# The EPR spectrum of a biradical at any ratio of exchange to hyperfine coupling

## 1. Premises and conventions

A biradical is modelled as two electron spins $\mathbf S_1$ and $\mathbf S_2$, each of spin $1/2$, in a static field $B$ along $z$. Each electron is coupled to one nucleus of spin $I$, and the two nuclei are alike. The model with $I=1/2$ stands for a dinitroxide labelled with $^{15}\mathrm N$ at both sites, and the model with $I=1$ stands for one with two $^{14}\mathrm N$ nuclei.

Spin operators are dimensionless, and $\mathbf S=\mathbf S_1+\mathbf S_2$ is the total electron spin. The Hamiltonian is divided by $\hbar$, so that $H$, its eigenvalues and all coupling constants are angular frequencies. The derivation rests on four premises.

**P1. Hamiltonian.** Both electrons have the same isotropic, positive $g$ factor and hence the same Larmor frequency $\omega_0=g\mu_BB/\hbar$, where $\mu_B$ is the Bohr magneton. Each has the hyperfine constant $a\neq0$ with its own nucleus and no coupling to the other nucleus. The hyperfine interaction is taken in its secular form, which is the product of the $z$ components. The electrons interact through an isotropic exchange coupling $J$ that is constant in time. The model contains no further terms:

$$H=\omega_0(S_{1z}+S_{2z})+a(S_{1z}I_{1z}+S_{2z}I_{2z})+J\,\mathbf S_1\cdot\mathbf S_2 .\tag{1}$$

Both $a$ and $J$ may have either sign, and their ratio is unrestricted.

**P2. Strong field.** At every field at which a line is recorded, $\omega_0>|J|+I|a|$.

**P3. Detection.** A microwave field along $x$, of fixed amplitude and fixed angular frequency $\omega_{\rm mw}$, couples to $S_x=S_{1x}+S_{2x}$ while $B$ is swept. It is weak enough for Fermi's golden rule to give the transition rates and for the populations to remain in thermal equilibrium. Each transition is treated as a sharp line, and its intensity is its area in the absorption spectrum.

**P4. High temperature.** Every eigenvalue $E$ of $H$ satisfies $\hbar|E|\ll k_BT$, and populations are kept to first order in $1/T$.

## 2. Splitting the problem into blocks

> **Predict.** The two electrons and two nuclei have $4(2I+1)^2$ states. Which operators commute with $H$, and how large is the largest matrix that has to be diagonalised?

The nuclei enter Eq. (1) through $I_{1z}$ and $I_{2z}$ and through no other operator. These two therefore commute with $H$ and can be replaced by their eigenvalues $m_1$ and $m_2$, each running from $-I$ to $I$ in unit steps. For a given nuclear configuration $(m_1,m_2)$ the electrons have the four-state Hamiltonian

$$H=\omega_0(S_{1z}+S_{2z})+a(m_1S_{1z}+m_2S_{2z})+J\,\mathbf S_1\cdot\mathbf S_2 .\tag{2}$$

The operator $S_x$ does not act on the nuclei, so a microwave transition leaves $m_1$ and $m_2$ unchanged. The spectrum is thus a sum of $(2I+1)^2$ subspectra, one for each configuration.

With the ladder operators $S_{k\pm}=S_{kx}\pm iS_{ky}$ for $k=1,2$, the exchange operator reads

$$\mathbf S_1\cdot\mathbf S_2=S_{1z}S_{2z}+\tfrac12\left(S_{1+}S_{2-}+S_{1-}S_{2+}\right).\tag{3}$$

The last two terms raise one spin while lowering the other, so they conserve $S_z=S_{1z}+S_{2z}$. All remaining terms of Eq. (2) are built from $z$ components and conserve it too. The eigenvalue $M$ of $S_z$ therefore labels the levels. There is one state with $M=1$, there are two with $M=0$, and there is one with $M=-1$. The largest matrix to be diagonalised is $2\times2$.

## 3. The mean frequency and the frequency difference

Without exchange, Eq. (2) describes two independent electrons with resonance frequencies $\omega_0+am_1$ and $\omega_0+am_2$. Define their mean and their difference:

$$\Omega=\omega_0+\tfrac12a(m_1+m_2),\qquad \delta=a(m_1-m_2).\tag{4}$$

The two frequencies are then $\Omega+\delta/2$ and $\Omega-\delta/2$, and Eq. (2) becomes

$$H=\Omega\,S_z+\tfrac12\delta\,(S_{1z}-S_{2z})+J\,\mathbf S_1\cdot\mathbf S_2 .\tag{5}$$

As a basis take the three triplet states and the singlet, with the first arrow referring to electron 1:

$$|T_+\rangle=|{\uparrow\uparrow}\rangle,\qquad |T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad |T_-\rangle=|{\downarrow\downarrow}\rangle,$$

$$|S_0\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

> **Predict.** Two of the three terms in Eq. (5) are diagonal in this basis. Which term is not, and which states does it connect?

The first term is diagonal, with the value $\Omega M$. For the third, squaring $\mathbf S=\mathbf S_1+\mathbf S_2$ and using $\mathbf S_1^2=\mathbf S_2^2=3/4$ gives

$$\mathbf S_1\cdot\mathbf S_2=\tfrac12\left(\mathbf S^2-\tfrac32\right).$$

The triplet has $\mathbf S^2=2$ and the singlet has $\mathbf S^2=0$, so the exchange term equals $J/4$ in the triplet and $-3J/4$ in the singlet. In the sign convention of Eq. (1), a positive $J$ thus places the singlet below $T_0$, by the amount $J$ when $\delta=0$.

The operator $S_{1z}-S_{2z}$ gives zero on $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$. It multiplies $|{\uparrow\downarrow}\rangle$ by $+1$ and $|{\downarrow\uparrow}\rangle$ by $-1$, which turns their sum into their difference and their difference into their sum:

$$(S_{1z}-S_{2z})|T_0\rangle=|S_0\rangle,\qquad (S_{1z}-S_{2z})|S_0\rangle=|T_0\rangle .$$

The frequency difference therefore mixes the singlet with $T_0$. In the order $T_+,T_0,S_0,T_-$ the Hamiltonian is

$$H=\begin{pmatrix}\Omega+J/4&0&0&0\\0&J/4&\delta/2&0\\0&\delta/2&-3J/4&0\\0&0&0&-\Omega+J/4\end{pmatrix}.\tag{6}$$

The states $T_+$ and $T_-$ are eigenstates for every $J$ and $\delta$, with

$$E(T_\pm)=\pm\Omega+\tfrac14J .\tag{7}$$

## 4. Diagonalising the central block

> **Predict.** The two levels with $M=0$ are separated by $|J|$ when $\delta=0$. What is their separation when $J=0$, and how do the two quantities combine when neither vanishes?

The mean of the two diagonal elements of the central block is $-J/4$. Separating this mean leaves a traceless matrix:

$$\begin{pmatrix}J/4&\delta/2\\\delta/2&-3J/4\end{pmatrix}=-\frac J4\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}J&\delta\\\delta&-J\end{pmatrix}.$$

The last matrix has the characteristic equation $\lambda^2-J^2-\delta^2=0$. Its eigenvalues are $\pm R$, where

$$R=\sqrt{J^2+\delta^2}=\sqrt{J^2+a^2(m_1-m_2)^2}.\tag{8}$$

The two levels with $M=0$ are therefore

$$E_\pm=-\tfrac14J\pm\tfrac12R .\tag{9}$$

Their separation is $R$: the exchange coupling and the frequency difference add in quadrature, and the separation at $J=0$ is $|\delta|$.

To find the eigenvectors for $R>0$, define a mixing angle $\theta$ by

$$\cos2\theta=\frac JR,\qquad \sin2\theta=\frac\delta R .\tag{10}$$

Equation (8) guarantees that such an angle exists for all signs of $J$ and $\delta$. The subtraction formulas for sine and cosine then give

$$\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix}\begin{pmatrix}\cos\theta\\\sin\theta\end{pmatrix}=\begin{pmatrix}\cos(2\theta-\theta)\\\sin(2\theta-\theta)\end{pmatrix}=\begin{pmatrix}\cos\theta\\\sin\theta\end{pmatrix}.$$

This vector belongs to $E_+$. The matrix is real and symmetric, so the orthogonal vector belongs to $E_-$:

$$|\psi_+\rangle=\cos\theta\,|T_0\rangle+\sin\theta\,|S_0\rangle,\qquad |\psi_-\rangle=-\sin\theta\,|T_0\rangle+\cos\theta\,|S_0\rangle .\tag{11}$$

The remaining case, $R=0$, requires $J=0$ and $m_1=m_2$. The central block then vanishes, and Eq. (11) gives eigenstates for any choice of $\theta$.

## 5. The allowed transitions

> **Predict.** Four levels form six pairs. How many of these pairs does the microwave field connect, and which component of $\psi_\pm$ carries the transition?

Write $S_x=(S_++S_-)/2$, with $S_\pm=S_{1\pm}+S_{2\pm}$. The operators $S_\pm$ change $M$ by one unit. They do not connect $T_-$ with $T_+$, whose values of $M$ differ by two, or $\psi_+$ with $\psi_-$, which have the same $M$. Four pairs remain: $T_-$ with each of $\psi_\pm$, and each of $\psi_\pm$ with $T_+$.

For a transition from a state $i$ to a state $f$ whose $M$ is larger by one, $\langle f|S_x|i\rangle=\langle f|S_+|i\rangle/2$. The golden-rule rate is therefore proportional to the **strength**

$$W=|\langle f|S_+|i\rangle|^2 .\tag{12}$$

The operator $S_+$ turns $|{\downarrow\downarrow}\rangle$ into $|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle$, and it turns each of $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ into $|{\uparrow\uparrow}\rangle$. The last two contributions add for $T_0$ and cancel for the singlet:

$$S_+|T_-\rangle=\sqrt2\,|T_0\rangle,\qquad S_+|T_0\rangle=\sqrt2\,|T_+\rangle,\qquad S_+|S_0\rangle=0 .$$

Each mixed state thus takes part through its $T_0$ component. With Eq. (11),

$$\langle T_+|S_+|\psi_+\rangle=\langle\psi_+|S_+|T_-\rangle=\sqrt2\cos\theta,$$

$$\langle T_+|S_+|\psi_-\rangle=\langle\psi_-|S_+|T_-\rangle=-\sqrt2\sin\theta .$$

Squaring and using Eq. (10) gives the strengths

$$2\cos^2\theta=1+\cos2\theta=1+\frac JR,\qquad 2\sin^2\theta=1-\cos2\theta=1-\frac JR .$$

The transition frequencies are the differences between the levels in Eqs. (7) and (9):

$$E(T_+)-E_\pm=\Omega+\tfrac12(J\mp R),\qquad E_\pm-E(T_-)=\Omega-\tfrac12(J\mp R).$$

Pairing each frequency with its strength gives four lines.

| Transition | Frequency | Strength $W$ |
|---|---|---|
| $T_-\to\psi_+$ | $\Omega+(R-J)/2$ | $1+J/R$ |
| $\psi_+\to T_+$ | $\Omega-(R-J)/2$ | $1+J/R$ |
| $\psi_-\to T_+$ | $\Omega+(R+J)/2$ | $1-J/R$ |
| $T_-\to\psi_-$ | $\Omega-(R+J)/2$ | $1-J/R$ |

For $R=0$ all four frequencies equal $\Omega$, and the strengths add to $4\cos^2\theta+4\sin^2\theta=4$ whatever $\theta$ is chosen.

## 6. From strengths to recorded intensities

> **Predict.** The absorbed power also depends on the population difference of the two levels. Does this factor change the relative intensities in a field sweep?

Write each transition frequency as $\omega_{fi}=\omega_0+x$. The offset $x$ is built from $a$, $J$, $m_1$ and $m_2$, so it does not depend on $B$. Since $R\le|J|+|\delta|$, it obeys

$$|x|\le\tfrac12|a|\left(|m_1+m_2|+|m_1-m_2|\right)+|J|\le I|a|+|J| .$$

The second inequality holds because the bracket equals twice the larger of $|m_1|$ and $|m_2|$. By P2 all four frequencies are then positive, so each transition that raises $M$ absorbs energy.

The number of states is $Z=4(2I+1)^2$. The matrix in Eq. (6) is traceless for each configuration, so the partition function has no term of first order in $1/T$ and equals $Z$ to that order. By P4 the Boltzmann populations and their differences are

$$p_i=\frac1Z\left(1-\frac{\hbar E_i}{k_BT}\right),\qquad p_i-p_f=\frac{\hbar\omega_{fi}}{Zk_BT}.\tag{13}$$

The absorbed power is the product of the photon energy, the population difference and the transition rate. Each line is recorded at the field where $\omega_{fi}=\omega_{\rm mw}$, so the first two factors are the same for all lines. Every line also passes through resonance at the same rate, $d\omega_{fi}/dB=g\mu_B/\hbar$, so the conversion from an area in frequency to an area in field is common to all of them. The recorded intensities are therefore proportional to $W$.

Solving $\omega_0+x=\omega_{\rm mw}$ for the field gives the position of a line in the sweep:

$$B=\frac{\hbar(\omega_{\rm mw}-x)}{g\mu_B}.\tag{14}$$

## 7. The spectrum for arbitrary $J/a$

> **Predict.** Replace $J$ by $-J$ in the table of Section 5. Can the spectrum reveal the sign of $J$?

The replacement leaves $R$ unchanged and exchanges the frequencies and strengths of the first two rows with those of the last two. The set of lines is the same, so under P1 to P4 the spectrum depends on $J$ through $|J|$. For either sign, the pair nearer to $\Omega$ is the stronger one.

**Result.** Under P1 to P4, each nuclear configuration $(m_1,m_2)$ with $R>0$ contributes an inner and an outer pair of lines, with the following frequencies and strengths per line:

$$\omega_{\rm in}=\omega_0+\frac a2(m_1+m_2)\pm\frac{R-|J|}{2},\qquad W_{\rm in}=1+\frac{|J|}{R},\tag{15}$$

$$\omega_{\rm out}=\omega_0+\frac a2(m_1+m_2)\pm\frac{R+|J|}{2},\qquad W_{\rm out}=1-\frac{|J|}{R}.\tag{16}$$

Here $R=\sqrt{J^2+a^2(m_1-m_2)^2}$. The four strengths add to 4 in every configuration, so the fraction of the whole absorption in one line, called its **weight**, is

$$w=\frac{W}{4(2I+1)^2}.\tag{17}$$

For $m_1=m_2=m$ one has $R=|J|$. The outer pair then has zero strength, and the inner pair coincides in one line of strength 4 at $\omega_0+am$. This agrees with the case $R=0$, so these lines keep their position and strength for every $J$.

Reversing both $m_1$ and $m_2$ leaves $R$ unchanged and reflects $\Omega$ about $\omega_0$. Each subspectrum is symmetric about its own $\Omega$, so the whole spectrum is symmetric about $\omega_0$. Reversing the sign of $a$ has the same effect as reversing both $m_1$ and $m_2$, which merely permutes the configurations. The spectrum is therefore independent of the sign of $a$ as well.

## 8. A sum rule

> **Predict.** As $|J|$ grows, the inner lines approach $\Omega$ and gain strength, while the outer lines recede and weaken. Does the mean square distance from $\Omega$ rise or fall?

Within one subspectrum each line carries the fraction $W/4$. Using $(R-|J|)(R+|J|)=\delta^2$, the two inner lines contribute to the mean square distance

$$2\cdot\frac14\cdot\frac{R+|J|}{R}\cdot\frac{(R-|J|)^2}{4}=\frac{\delta^2(R-|J|)}{8R},\tag{18}$$

and the two outer lines contribute

$$2\cdot\frac14\cdot\frac{R-|J|}{R}\cdot\frac{(R+|J|)^2}{4}=\frac{\delta^2(R+|J|)}{8R}.\tag{19}$$

The sum is $\delta^2/4$, which neither rises nor falls with $|J|$.

Because the subspectrum is symmetric about $\Omega$, its mean square distance from $\omega_0$ is

$$(\Omega-\omega_0)^2+\tfrac14\delta^2=\tfrac14a^2\left[(m_1+m_2)^2+(m_1-m_2)^2\right]=\tfrac12a^2(m_1^2+m_2^2).$$

All configurations have the same total weight, and the mean of $m^2$ over its $2I+1$ values is $I(I+1)/3$. The second moment of the whole spectrum is therefore

$$\langle x^2\rangle=\sum_{\rm lines}w\,x^2=\tfrac13a^2I(I+1)\tag{20}$$

for every $J$.

## 9. The two limits

### No exchange

> **Predict.** Where do the four lines of one configuration lie when $J=0$?

At $J=0$ one has $R=|\delta|$, and for $\delta\neq0$ all four strengths equal 1. The inner and outer pairs coincide at $\Omega\pm\delta/2$, that is, at $\omega_0+am_1$ and $\omega_0+am_2$. Every value of $m$ occurs equally often among the configurations, so the spectrum consists of $2I+1$ equally intense lines with spacing $|a|$.

### Strong exchange

> **Predict.** For $|J|\gg|a|$, how many lines keep a finite weight, and what is their spacing?

The limit is taken with P2 and P4 kept in force. The identity $R-|J|=\delta^2/(R+|J|)$ and the inequality $R\ge|J|$ bound both the displacement of the inner lines and the strength of the outer lines:

$$\frac{R-|J|}{2}=\frac{\delta^2}{2(R+|J|)}\le\frac{\delta^2}{4|J|},\qquad W_{\rm out}=\frac{\delta^2}{R(R+|J|)}\le\frac{\delta^2}{2J^2}.\tag{21}$$

As $|J|/|a|$ grows, $R/|J|$ tends to 1, so the two bounds are also the leading terms. The outer lines fade, and the inner lines merge into one line of strength 4 at

$$\omega=\omega_0+\tfrac12aM_I,\qquad M_I=m_1+m_2 .\tag{22}$$

The sum $M_I$ runs from $-2I$ to $2I$ in unit steps, which gives $4I+1$ lines with spacing $|a|/2$.

The intensity of each line is proportional to the number $N$ of configurations with that $M_I$. For $M_I\ge0$, the condition $m_2=M_I-m_1\le I$ lets $m_1$ run from $M_I-I$ to $I$, which is $2I+1-M_I$ values. Reversing all signs covers negative $M_I$, so

$$N=2I+1-|M_I| .\tag{23}$$

Two $^{14}\mathrm N$ nuclei, with $I=1$, give a **1:2:3:2:1 quintet**. Two $^{15}\mathrm N$ nuclei, with $I=1/2$, give a **1:2:1 triplet**.

> **Predict.** For $I=1/2$, Eq. (20) requires a second moment of $a^2/4$. The triplet has half its weight at $x=\pm a/2$ and half at $x=0$, which gives $a^2/8$. Where is the rest?

It lies in the outer lines. Their strength falls as $1/J^2$ while their squared offset grows as $J^2$, and their contribution in Eq. (19) tends to $\delta^2/4$. Half of the configurations have $\delta^2=a^2$ and the others have $\delta=0$. The outer lines therefore supply the missing $a^2/8$, although their weight tends to zero.

## 10. The complete spectrum for two $^{15}\mathrm N$ nuclei

> **Predict.** For $I=1/2$ there are four configurations. How many distinct lines do they give when $J\neq0$?

The configurations $(\tfrac12,\tfrac12)$ and $(-\tfrac12,-\tfrac12)$ have $m_1=m_2$. Each gives one fixed line of strength 4, at $x=a/2$ and $x=-a/2$ respectively.

The configurations $(\tfrac12,-\tfrac12)$ and $(-\tfrac12,\tfrac12)$ both have $\Omega=\omega_0$ and $\delta^2=a^2$. They give the same four lines, whose strengths therefore double. From here on $R=\sqrt{J^2+a^2}$, and the denominator in Eq. (17) is 16.

| Lines | Offset $x$ | Weight of each line |
|---|---|---|
| inner pair | $\pm(R-\lvert J\rvert)/2$ | $(1+\lvert J\rvert/R)/8$ |
| fixed pair | $\pm a/2$ | $1/4$ |
| outer pair | $\pm(R+\lvert J\rvert)/2$ | $(1-\lvert J\rvert/R)/8$ |

Let $\Delta_{\rm in}=R-|J|$ and $\Delta_{\rm out}=R+|J|$ be the separations within the inner and the outer pair. Their difference and their product return the two couplings:

$$|J|=\tfrac12(\Delta_{\rm out}-\Delta_{\rm in}),\qquad |a|=\sqrt{\Delta_{\rm in}\Delta_{\rm out}} .\tag{24}$$

Since $|a|$ is the geometric mean of the two separations, $\Delta_{\rm in}<|a|<\Delta_{\rm out}$ whenever $J\neq0$. There are thus six distinct lines, with each fixed line lying between an inner and an outer one.

> **Predict.** The doublet at $J=0$ has spacing $|a|$, and the limiting triplet has spacing $|a|/2$. Does the spacing halve because the doublet as a whole contracts?

It does not, because the fixed lines stay at $\pm a/2$ and become the two flanks of the triplet. At $J=0$ an inner and an outer line coincide with each of them, giving the weight $\tfrac14+\tfrac18+\tfrac18=\tfrac12$. As $|J|$ grows, $\Delta_{\rm out}$ increases and $\Delta_{\rm in}=a^2/\Delta_{\rm out}$ decreases, so the inner lines move to the centre and form the middle line. The weights of one fixed line, the whole inner pair and the other fixed line stand in the ratio

$$1:\left(1+\frac{|J|}{R}\right):1 ,\tag{25}$$

which tends to 1:2:1.

Where does each line go as the doublet turns into the triplet? The figure shows the six offsets for $I=1/2$, in units of $|a|$, as $|J|$ grows at fixed $a$. Each line of the doublet splits into three: the fixed line stays at $\pm a/2$, the inner line approaches the centre, and the outer line, whose weight tends to zero, recedes towards $x=\pm|J|$.

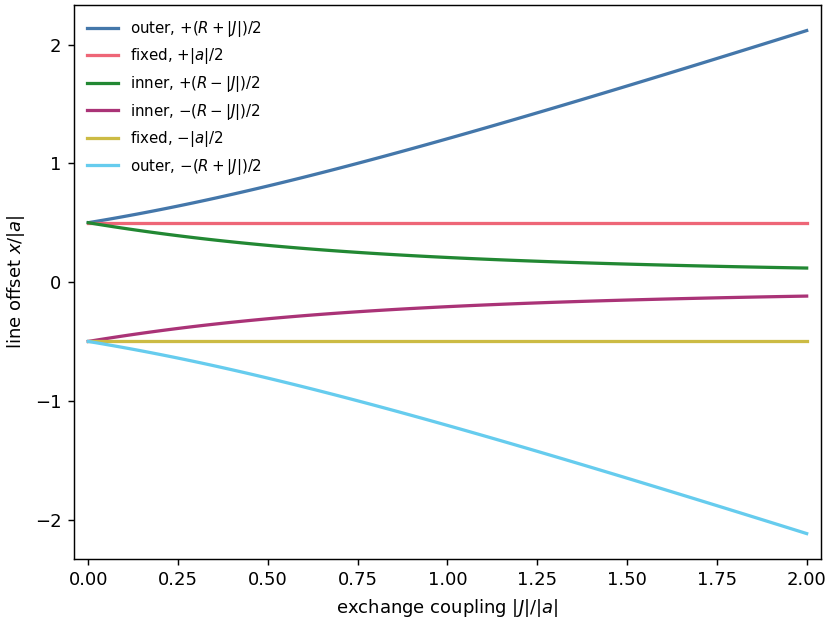

## 11. Numerical illustration

Take a model $^{15}\mathrm N$-labelled dinitroxide with the assumed parameters $g=$ 2, $|a|/2\pi=$ 60 MHz and $|J|/2\pi=$ 80 MHz. All results below belong to this model. The spectrum is recorded at $\omega_{\rm mw}/2\pi=$ 9.5 GHz and $T=$ 300 K.

> **Predict.** Find $R$ and the six offsets from the table of Section 10. Does a line with positive offset appear above or below the central field?

Equation (8) gives $R/2\pi=$ 100 MHz, so $|J|/R=$ 0.800. By Eq. (14) the centre of the spectrum lies at 339.38 mT, and a positive offset puts a line below that field.

| Line | $x/2\pi$ (MHz) | $B$ (mT) | Weight |
|---|---|---|---|
| outer | 90.0 | 336.16 | 0.025 |
| fixed | 30.0 | 338.31 | 0.250 |
| inner | 10.0 | 339.02 | 0.225 |
| inner | -10.0 | 339.73 | 0.225 |
| fixed | -30.0 | 340.45 | 0.250 |
| outer | -90.0 | 342.59 | 0.025 |

At the lowest of these fields $\omega_0/2\pi$ is 9.41 GHz, which exceeds $(|J|+|a|/2)/2\pi=$ 110 MHz, so P2 holds. At the highest field the largest value of $\hbar|E|/k_BT$ is 0.00154, so P4 holds.

The pair separations are $\Delta_{\rm in}/2\pi=$ 20 MHz and $\Delta_{\rm out}/2\pi=$ 180 MHz. Half their difference is 80 MHz and their geometric mean is 60 MHz, which recovers the two couplings as Eq. (24) requires. The outer pair holds the fraction 0.0500 of the absorption and the fraction 0.450 of the second moment. The middle number in the ratio (25) is 1.80.

> **Predict.** Raise the assumed exchange coupling to $|J|/2\pi=$ 1200 MHz, for which P2 and P4 still hold. Use Eq. (21) to estimate the offset of the inner lines and the weight of the outer lines.

Equation (21) bounds the inner offsets by 0.7500 MHz in magnitude and the weight of each outer line by 1.563 × 10⁻⁴. The full formulas give inner offsets of ±0.7495 MHz and outer lines at ±1200.7 MHz, each of weight 1.560 × 10⁻⁴. The fixed lines remain at ±30 MHz, which is 1.07 mT on either side of the centre, while the two inner lines are now 0.0536 mT apart. The fixed lines and the inner pair between them have weights in the ratio 1 : 1.999 : 1, approaching the 1:2:1 triplet with spacing $|a|/2$.